# Will my core–buffer relaxation converge, and how much should I damp it?

You can get both answers from the first red arrow. The figure shows a model: a harmonic chain with host springs of $k=1$ eV/Å², containing a five-atom defect core whose four inner bonds are softer (a) or stiffer (b) than the host. One buffer atom sits on each side of the core. Follow the right-hand one. Its displacement $u$ is measured from the midpoint between the two buffer atoms, in units of its final value $u_\infty$, and $f$ is the force on it.

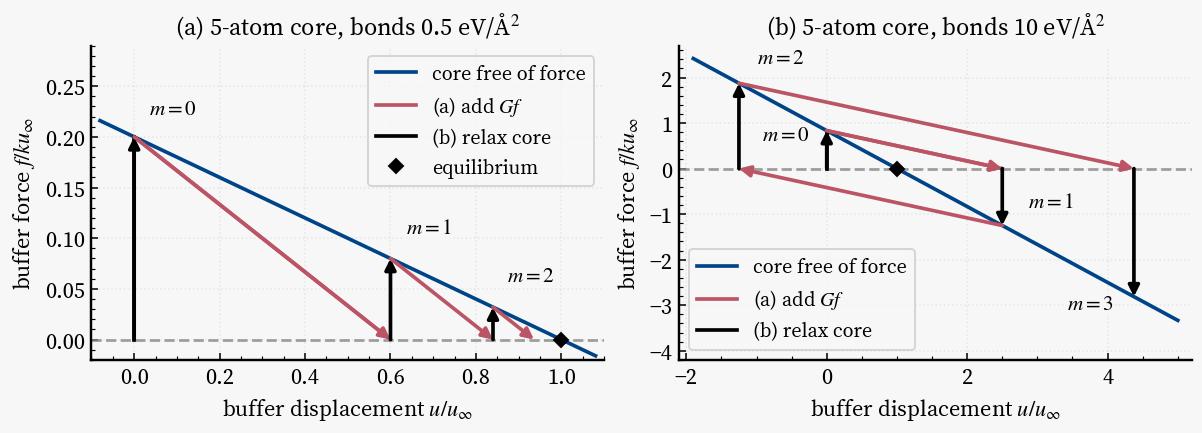

**One cycle, as the atom feels it**

The atom starts at $u=0$, held still while the core relaxes. The misfit in the core then pushes on it: that is the first black arrow, ending on the blue line.

Now the atom is released, along the red arrow. The program moves every atom by $Gf$, where $G$ is the Green function of the *perfect* host, so our atom travels as far as it would if the core were ordinary host material. On landing it feels no force, but the chain isn't at rest: the imbalance now sits among the core atoms. Relaxing them hands it back to the buffer, which is the next black arrow. So judge convergence by the force at the tips of the black arrows, never by the zero at the tips of the red ones.

**The number to read**

Call the first landing point $p$, read on the horizontal axis. In (a), $p\approx0.6$, so 0.4 of the journey remains. Both lines are straight and all red arrows have the same slope, so each later cycle also leaves 0.4 of the previous miss. After six cycles the miss is $0.4^6\approx0.004$, less than half a percent.

In general, the miss is multiplied by $1-p$ per cycle:

- $0<p<1$: the atom creeps in from one side.
- $1<p<2$: it overshoots, but each miss is smaller than the last.
- $p>2$: it overshoots by more than it was originally off, and the run diverges.

Now read $p$ in (b) and place it in that list. Then follow the atom through its next two landings: the second is on the far side of its starting point, and the third is farther out than the first.

**Why a stiff core throws the atom too far**

Compare the slopes using the axis numbers, since the panels have different scales. The red arrows have the same slope in both, $-1/3$, because they know only the host: three host springs in series lie between the midpoint and our atom. The blue line knows the defect. Its three springs are two core bonds of stiffness $k'$ and one host bond, so its slope is $-1/(1+2k/k')$. Dividing the blue slope by the red one gives

$$p=\frac{3}{1+2k/k'}.$$

For (a), $k'=0.5$ eV/Å² gives $3/5=0.6$, as read. Setting $p=2$ gives the border: $k'=4k$. With this core, bonds up to four times as stiff as the host's are safe; beyond that, the plain iteration fails, even though the defect itself is perfectly stable.

**Two ways to rescue panel (b)**

*Damp the step.* Move by $\omega Gf$ instead of $Gf$. On the figure, this means stopping partway along the first red arrow. Stop directly above the black diamond, and relaxing the core drops you straight onto it. The required fraction is $\omega=1/p$, with the $p$ you just read. Any positive $\omega$ below $2/p$ still converges, only more slowly.

*Enlarge the core.* Leave the stiff bonds as they are, but let one more host atom on each side relax with the core. Our buffer atom is now one site farther out, with four springs between it and the midpoint: two stiff, two host. Then

$$p=\frac{4}{2+2k/k'}=\frac{4}{2.2}\approx1.82.$$

That is below 2, so the undamped iteration converges, with the miss changing sign and shrinking to about 0.82 of its size each cycle. Two extra atoms change the verdict, but damping is much faster here.

**Doing this with your own run**

You won't know $u_\infty$ in advance, but you don't need it. Record the buffer force after each core relaxation. The ratio of successive values, sign included, is $1-p$; try it on the first two black tips in either panel.

A three-dimensional defect usually has several force patterns, each with its own $p$. For harmonic forces, a defect confined to the core and a buffer that includes every atom coupled to the core, the decision goes like this:

1. If the force norm settles into shrinking by a steady factor, continue.
2. If it settles into growing by a factor $r$ per cycle, and the defect crystal is stable, the worst pattern is overshooting with $p=1+r$. Choose $\omega$ below $2/(1+r)$, or enlarge the core.

With several patterns, $1/p$ no longer lands all of them at once. The upper limit $2/p$, taken for the largest $p$, still holds.